Fringe phase shift from a buried strained layer

Problem

A Si(001) substrate carries a thin, coherently strained SiGe marker layer and a Si cap. The layer has thickness t and perpendicular strain ε relative to the substrate. The symmetric 004 reflection, with plane spacing d = d₀₀₄, is measured near the substrate peak. Show that the layer displaces the cap lattice by u = tε, that it shifts the phase of the cap–substrate interference by

φ = 2πtε/d,   (1)

and that the displacement signal vanishes when φ is a multiple of 2π. Do this (a) by summing over lattice planes and (b) by solving the coupled wave equations. Then (c) state what each route assumes and (d) evaluate the result for a model stack.

Conventions

The depth z runs from the surface into the crystal, and the time factor is exp(−iωt). In a diamond lattice of cube edge a, the atomic planes normal to [001] are equally populated and a/4 apart, so d = a/4.

The cap consists of M spacings d and has thickness T = Md. The layer consists of N spacings d(1 + ε), with 0 < |ε| ≪ 1. The strain ε is thus referred to the substrate spacing, not to the relaxed alloy. Two thicknesses belong to the layer:

t = Nd,   w = t(1 + ε).   (2)

The thickness t in (1) is that of the N spacings counted at the substrate value, and w is the geometric thickness. In terms of w the product tε is wε/(1 + ε), which equals wε to first order in ε.

Let λ and θ be the wavelength and the glancing angle inside the crystal, whose mean refractive index is taken to be the same at all depths. Define

Q = (4π/λ) sin θ,   h = 2π/d,   q = Q − h.

Then q is the deviation from the substrate Bragg condition, and (1) reads φ = htε = 2πNε. A plane of the layer scatters ρ times as strongly as a plane of Si, with ρ real, positive and of order one. The substrate is semi-infinite. Absorption is represented by a small positive imaginary part of q, which is sent to zero at the end.

The "perfect crystal" is Si without the layer. The "displacement signal" is the difference between the amplitude reflected by the stack and that reflected by the perfect crystal, in the thin-layer limit defined in each solution.

(a) First derivation: sum over lattice planes

Step A1. Positions of the planes.

The planes lie at the depths

cap: z = nd, with n = 0, …, M − 1;
layer: z = T + nd(1 + ε), with n = 0, …, N − 1;
substrate: z = T + w + nd, with n = 0, 1, 2, …

Continue the substrate lattice upward from its first plane by N + M spacings d. This reaches the depth T + w − (N + M)d = w − t, whereas the top plane of the cap lies at z = 0. Cap and substrate have the same spacing, so every cap plane is displaced outward from its site on the continued substrate lattice by the same distance

u = w − t = tε.   (3)

A layer with ε > 0 lifts the cap, and one with ε < 0 lowers it.

Step A2. The three partial amplitudes.

In single scattering, a plane at depth z contributes its scattering strength times exp(iQz). Amplitudes are measured in units of that of one Si plane. Since hd = 2π, the phase step between neighbouring Si planes is Qd = 2π + qd. The perfect crystal therefore gives the geometric series

A₀ = 1 + exp(iqd) + exp(2iqd) + … = 1/[1 − exp(iqd)],

which converges for Im q > 0. In the layer the phase step is

Qd(1 + ε) = 2π + 2πε + qd(1 + ε) = 2π + ψ/N,

where

ψ = 2πNε + qw = φ + qw.   (4)

The first plane of the layer has the phase QT = 2πM + qT. The first plane of the substrate has the phase Q(T + w) = 2π(M + N) + qT + ψ. Dropping whole multiples of 2π and summing the three geometric series gives

A_cap = A₀[1 − exp(iqT)],
A_lay = ρ exp(iqT) [1 − exp(iψ)]/[1 − exp(iψ/N)],
A_sub = A₀ exp[iq(T + w)] exp(iφ).   (5)

The factor exp[iq(T + w)] in A_sub is fixed by the depth of the substrate and tends to one as q → 0. The factor exp(iφ) does not depend on q. It is the phase that the displacement puts between the substrate wave and the cap wave, and φ = hu = 2πtε/d, which is (1).

Adding the three amplitudes and taking out the common factor 1 − exp(iψ) gives the total amplitude A:

A/A₀ = 1 − exp(iqT) [1 − exp(iψ)] G,
G = 1 − ρ[1 − exp(iqd)]/[1 − exp(iψ/N)].   (6)

At ψ = 0, which is the Bragg peak of the layer, (5) and (6) are read as limits.

Step A3. The thin-layer limit.

Omit A_lay and the factor exp(iqw) in (5). What remains is

A/A₀ = 1 − exp(iqT) [1 − exp(iφ)].   (7)

The error follows from the inequality |1 − exp(ix)| ≤ |x| for real x. Omitting exp(iqw) changes A/A₀ by at most |q|w. The layer sum has N terms of modulus ρ, and 1/|A₀| ≤ |q|d, so omitting it changes A/A₀ by at most ρN|q|d = ρ|q|t. Hence

|right side of (6) − right side of (7)| ≤ |q|(w + ρt).   (8)

The thin-layer limit of this route is |q|w ≪ 1. It extends over several periods of exp(iqT) when w ≪ T.

If the spacings of the layer have individual strains εₙ, the first substrate plane lies at T + t + dΣεₙ, and the argument for (8) is unchanged. Equation (7) then holds with ε replaced by the mean of the εₙ.

Step A4. The intensity.

Let I/I₀ = |A/A₀|². In (7) the cap contributes 1 − exp(iqT) and the substrate contributes exp[i(qT + φ)]. Their squared moduli and their cross term are

cap alone: 2 − 2 cos qT,
substrate alone: 1,
cap–substrate interference: 2 cos(qT + φ) − 2 cos φ.   (9)

The interference term oscillates with the period 2π/T in q, and its oscillation is shifted in phase by φ. The fringes of the cap alone have the same period and are not shifted. Use

cos(qT + φ) − cos qT = −2 sin(φ/2) sin(qT + φ/2)

and 2 − 2 cos φ = 4 sin²(φ/2) to add the three terms:

I/I₀ = 1 + 4 sin²(φ/2) − 4 sin(φ/2) sin(qT + φ/2).   (10)

The total fringe pattern thus has the amplitude 4|sin(φ/2)| and the phase φ/2, because it is the sum of a shifted and an unshifted oscillation of equal strength. For 0 < φ < 2π the maxima of I/I₀ lie at

qT = 2πn − π/2 − φ/2, with n an integer.

The ratio swings between (1 − 2|sin(φ/2)|)² and (1 + 2|sin(φ/2)|)². The swing is largest for φ = π, where it runs from 1 to 9.

Step A5. The null.

By (7), the displacement signal has the modulus 2|sin(φ/2)| relative to the amplitude of the perfect crystal. It vanishes when

φ = 2πm, that is, tε = md, with m an integer.   (11)

The cap planes then lie on sites of the continued substrate lattice, and the oscillating terms in (9) cancel. Equation (7) is periodic in φ, so it determines tε modulo d.

For a layer of finite thickness, (6) shows what is left at φ = 2πm:

|A/A₀ − 1| = 2|G sin(qw/2)|.

Since G → 1 as q → 0, this remainder starts as |q|w and disappears at the substrate peak. In (6) the fringe term is zero at ψ = 2πm, provided that m/N is not an integer. This condition becomes (11) for q → 0.

(b) Second derivation: coupled waves in a continuous medium

Step B1. The two-beam equations.

Treat the crystal as a continuous medium with a modulated susceptibility, and take the electric field perpendicular to the plane of incidence. Keep the mean susceptibility and the Fourier component that belongs to the reflection. The depth dependence E(z) of the field then obeys

E″ + [Q²/4 + 2hκ cos Θ(z)]E = 0,   (12)

where a prime means a derivative with respect to z. The lattice phase Θ is continuous, and Θ′ is 2π divided by the local spacing. Thus Θ′ = h in Si and Θ′ = h/(1 + ε) in the layer.

Equation (12) defines the coupling κ, an inverse length, which is made positive by the choice of the origin of Θ. It is proportional to the scattering strength per unit depth, so in the layer κ is replaced by κ_L = ρκ/(1 + ε).

Write the field as an incident and a diffracted wave,

E = U exp(iΘ/2) + V exp(−iΘ/2).

The two-beam approximation takes the envelopes U and V to be continuous and slowly varying. It drops the terms in U″, V″ and Θ″ and the harmonics exp(±3iΘ/2). The coefficients of exp(±iΘ/2) in (12) then give

iΘ′U′ + (Q² − Θ′²)U/4 + hκV = 0,
−iΘ′V′ + (Q² − Θ′²)V/4 + hκU = 0.

Introduce the local deviation δ = Q − Θ′ and divide by Θ′. For |δ| ≪ h and |ε| ≪ 1, put (Q² − Θ′²)/(4Θ′) = δ/2 and h/Θ′ = 1. The result is the pair of Takagi–Taupin equations

U′ = i(δ/2)U + iκV,
V′ = −i(δ/2)V − iκU.   (13)

For κ = 0 they return the free waves exp(±iQz/2), so the approximations leave the propagation phase intact. The ratio X = V/U has the derivative X′ = V′/U − XU′/U, which gives

X′ = −iδX − iκ(1 + X²).   (14)

The reflectivity is |X(0)|². For real δ and κ, (13) also gives (|U|² − |V|²)′ = 0, the conservation of flux.

Step B2. The substrate.

In the substrate δ = q. A uniform semi-infinite crystal looks the same from every depth, so X is a constant X_s there. By (14) it satisfies κX_s² + qX_s + κ = 0, whence

X_s = (σ − q)/(2κ) = −2κ/(q + σ),   σ² = q² − 4κ².   (15)

With this value (13) gives U′ = i(σ/2)U, and decay with depth selects the root with Im σ > 0. In the limit of real q, σ has the sign of q for |q| > 2κ, and there κ/|q| ≤ |X_s| < 1. For |q| ≤ 2κ, σ = i√(4κ² − q²) and |X_s| = 1, which is the range of total reflection.

In both cases |U|² − |V|² ≥ 0 in the substrate. Conservation of flux then gives |X| ≤ 1 at every depth of the stack. The amplitude reflected by the perfect crystal is X_s.

Step B3. The layer.

In the layer the deviation is δ_L = Q − h/(1 + ε) = q + hε/(1 + ε). Its integral over the geometric thickness is

δ_L w = qw + hεw/(1 + ε) = qw + htε = qw + φ.   (16)

This is the quantity ψ of (4), obtained here from the local Bragg condition. Integrating Θ′ from the surface to a depth z in the substrate gives

Θ(z) = Θ(0) + hz − [h − h/(1 + ε)]w = Θ(0) + h(z − tε).

In the cap Θ(z) = Θ(0) + hz. The modulation of the substrate therefore lies deeper by tε than the continued modulation of the cap, which is the displacement u = tε.

Let s = z − T be the depth below the top of the layer. Multiplying (14) by exp(iδ_L s) gives

[X exp(iδ_L s)]′ = −iκ_L(1 + X²) exp(iδ_L s).

Integrate from s = 0, where X has the value X_T, to s = w, where X = X_s:

X_T = X_s exp(iψ) + iκ_L ∫₀ʷ (1 + X²) exp(iδ_L s) ds.   (17)

Since |X| ≤ 1, the last term has a modulus of at most 2κ_L w = 2ρκt. With the lower limits on |X_s| from Step B2 it follows that

|X_T/X_s − exp(iφ)| ≤ |q|w + 2ρt max(κ, |q|).

The thin-layer limit of this route is therefore |q|w ≪ 1 together with κt ≪ 1. In this limit

X_T = X_s exp(iφ).   (18)

The layer hands the substrate wave to the cap unchanged in modulus and turned in phase by φ = 2πtε/d, which is (1).

Step B4. The cap.

In the cap δ = q again. Put X = X_s + Y, where Y is the departure from the perfect crystal. Since q + 2κX_s = σ, (14) becomes

Y′ = −iσY − iκY².

If Y is zero at z = T, it is zero throughout the cap. Otherwise its reciprocal obeys the linear equation (1/Y)′ = iσ(1/Y) + iκ, so that 1/Y + κ/σ is proportional to exp(iσz). With Y_T = X_T − X_s this gives

1/Y(0) = (1/Y_T + κ/σ) exp(−iσT) − κ/σ,

and therefore

X(0) = X_s + Y_T exp(iσT)/{1 + (κY_T/σ)[1 − exp(iσT)]}.   (19)

At σ = 0 the limit is taken. Inserting Y_T = −X_s[1 − exp(iφ)] from (18) yields

X(0)/X_s = 1 − exp(iσT)[1 − exp(iφ)]/D,
D = 1 − (κX_s/σ)[1 − exp(iφ)][1 − exp(iσT)].   (20)

Step B5. The null.

The displacement signal X(0) − X_s in (20) carries the factor 1 − exp(iφ) and vanishes for φ = 2πm. This reproduces (11) for any cap thickness, with multiple scattering in cap and substrate included. Within the range of total reflection the flux is zero, so |X(0)| = 1 for every φ, and the displacement appears in the phase of X(0).

The scattering by the layer can be kept as well. In the layer, (13) has the form (U, V)′ = iK(U, V), where the matrix K has the rows (δ_L/2, κ_L) and (−κ_L, −δ_L/2). Define

g = κ_L w = ρκt,   γ² = ψ² − 4g².

The square of Kw is γ²/4 times the unit matrix. The matrix that carries (U, V) from the bottom of the layer to its top is therefore

exp(−iKw) = cos(γ/2) − (2i/γ) sin(γ/2) Kw,

with the unit matrix understood in the first term. Apply it to (1, X_s) and write C = cos(γ/2) and S = sin(γ/2):

X_T = [2igS + (γC + iψS)X_s]/[γC − iψS − 2igSX_s].   (21)

For γ = 2πm with m ≠ 0, S is zero and X_T = X_s, so by (19) the stack reflects like the perfect crystal. The null condition for a layer of finite thickness is thus

(φ + qw)² = (2πm)² + 4g².   (22)

For |q|w ≪ 1 and g ≪ 1 it reduces to (11). To lowest order in g, the scattering by the layer moves the null in |ψ| by g²/(π|m|).

Step B6. Agreement of the two routes.

For |q| ≫ κ, expansion of (15) gives X_s ≈ −κ/q and σ ≈ q − 2κ²/q. Then κX_s/σ ≈ −κ²/q², and D tends to one. If also κ²T ≪ |q|, exp(iσT) can be replaced by exp(iqT). Equation (20) becomes

X(0)/X_s = 1 − exp(iqT)[1 − exp(iφ)],

which is (7). The intensity (10) follows from it as before.

(c) What each route assumes

Both routes take a laterally uniform stack with flat interfaces and a layer that is coherent with the substrate. The cap has the spacing and the scattering strength of the substrate, so that its displacement is a rigid translation. The reflection is symmetric, which makes that translation parallel to the scattering vector. The incident wave is plane and monochromatic, so the amplitudes from all depths add. The mean refractive index is uniform, the scattering strengths are real, and absorption is taken to zero.

Route (a) assumes single scattering: every plane is lit by the undiminished incident wave. It uses discrete planes and makes no expansion in qd or ε, so (6) covers the peak of the layer as well as the flanks of the substrate peak. Its amplitude A₀ diverges at q = 0, and Step B6 gives |q| ≫ κ and κ²T ≪ |q| as the conditions under which (7) agrees with the multiple-scattering result. Equations (7) and (10) need |q|w ≪ 1 in addition.

Route (b) assumes two waves, one polarisation and continuous, slowly varying envelopes, with |δ| ≪ h, κ ≪ h and |ε| ≪ 1. It does not count planes, so T/d and t/d need not be integers. It keeps multiple scattering between the two waves to all orders, so (19) and (21) hold through the range of total reflection and for any cap thickness. Equations (18) and (20) need |q|w ≪ 1 and κt ≪ 1 in addition.

(d) A model stack

The following are assumed parameters of a model of the Si/SiGe/Si stack, and the results are those of the model: a cube edge a = 0.543 nm, a relaxed alloy with cube edge a(1 + f) and f = 0.008, a scattering ratio ρ = 1.25, and a coupling length 1/κ = 3500 nm. The layer is assumed to be linearly elastic with the constants of Si, for which the compiled values are C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018). The wavelength is λ = 0.154 nm, and the cap has M = 4000 spacings.

Coherence imposes on the alloy the in-plane strain e∥ = −f/(1 + f), referred to its own relaxed lattice. The normal stress is zero, so C₁₁e⊥ + 2C₁₂e∥ = 0. The spacing in the layer is d(1 + f)(1 + e⊥), and therefore

ε = (1 + 2C₁₂/C₁₁)f = 0.01418.

The substrate spacing is d = 0.1358 nm, and the Bragg angle is 34.6 degrees. The cap thickness is T = 543 nm. Since dQ/dθ = (4π/λ) cos θ, the fringe period 2π/T corresponds to the angle λ/(2T cos θ) = 1.72 × 10⁻⁴ rad.

The largest swing, φ = π, first occurs at t = d/(2ε) = 4.79 nm. The first null occurs at t = d/ε = 9.58 nm, which corresponds to 1/ε = 70.5 spacings and to a geometric thickness w = 9.71 nm. For this layer g = 0.00342, and the shift of the null in (22) is g²/π = 3.72 × 10⁻⁶ rad.

Now take qT = π, where q/κ = 20.2 and (10) reduces to I/I₀ = 5 − 4 cos φ. Each line below gives the intensity relative to the perfect crystal three times: from the thin-layer formula (10), from the plane sum (6), and from the two-beam solution (19) with (21).

N = 18, t = 2.44 nm, φ/2π = 0.255: 5.13, 5.12, 5.07
N = 35, t = 4.75 nm, φ/2π = 0.496: 9.00, 8.87, 8.76
N = 53, t = 7.19 nm, φ/2π = 0.751: 4.97, 4.73, 4.75
N = 70, t = 9.50 nm, φ/2π = 0.992: 1.00, 1.00, 1.00

The plane sum and the two-beam solution agree within 2 percent in every line. At qT = π the intensity (10) is even in φ and does not separate φ from 2π − φ. At qT = π/2 it equals 3 − 2 cos φ − 2 sin φ, which gives 1.07 for the first layer and 4.98 for the third.

The last layer displaces the cap by u = 0.1347 nm, within 1 percent of one spacing d. It is the thickest of the four, yet at qT = π all three calculations put its intensity within 1 percent of that of the perfect crystal.

As the layer thickens, the intensity rises to a maximum near φ = π and falls back to that of the perfect crystal near φ = 2π, where N = 1/ε = 70.5. The figure shows I/I₀ at qT = π against N, treated as continuous, for ε = 0.01418 and a cap of M = 4000 spacings. The plane sum and the two-beam solution stay close together throughout, and the thin-layer formula (10) follows them but slightly overestimates the maximum.

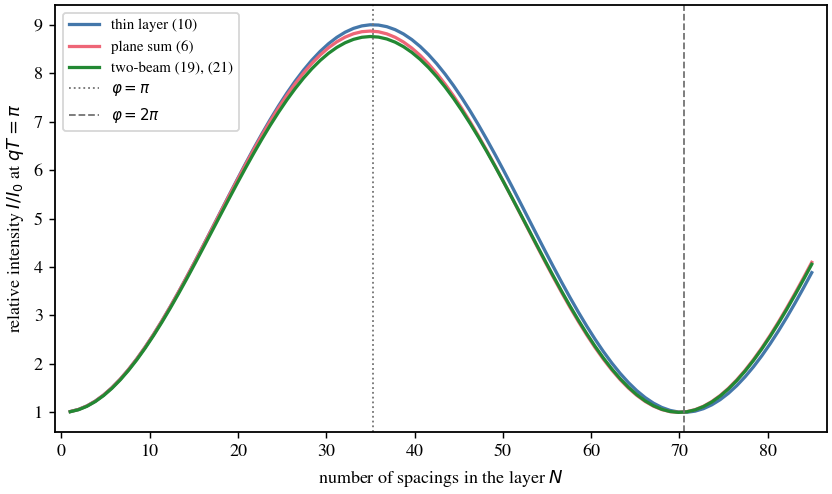

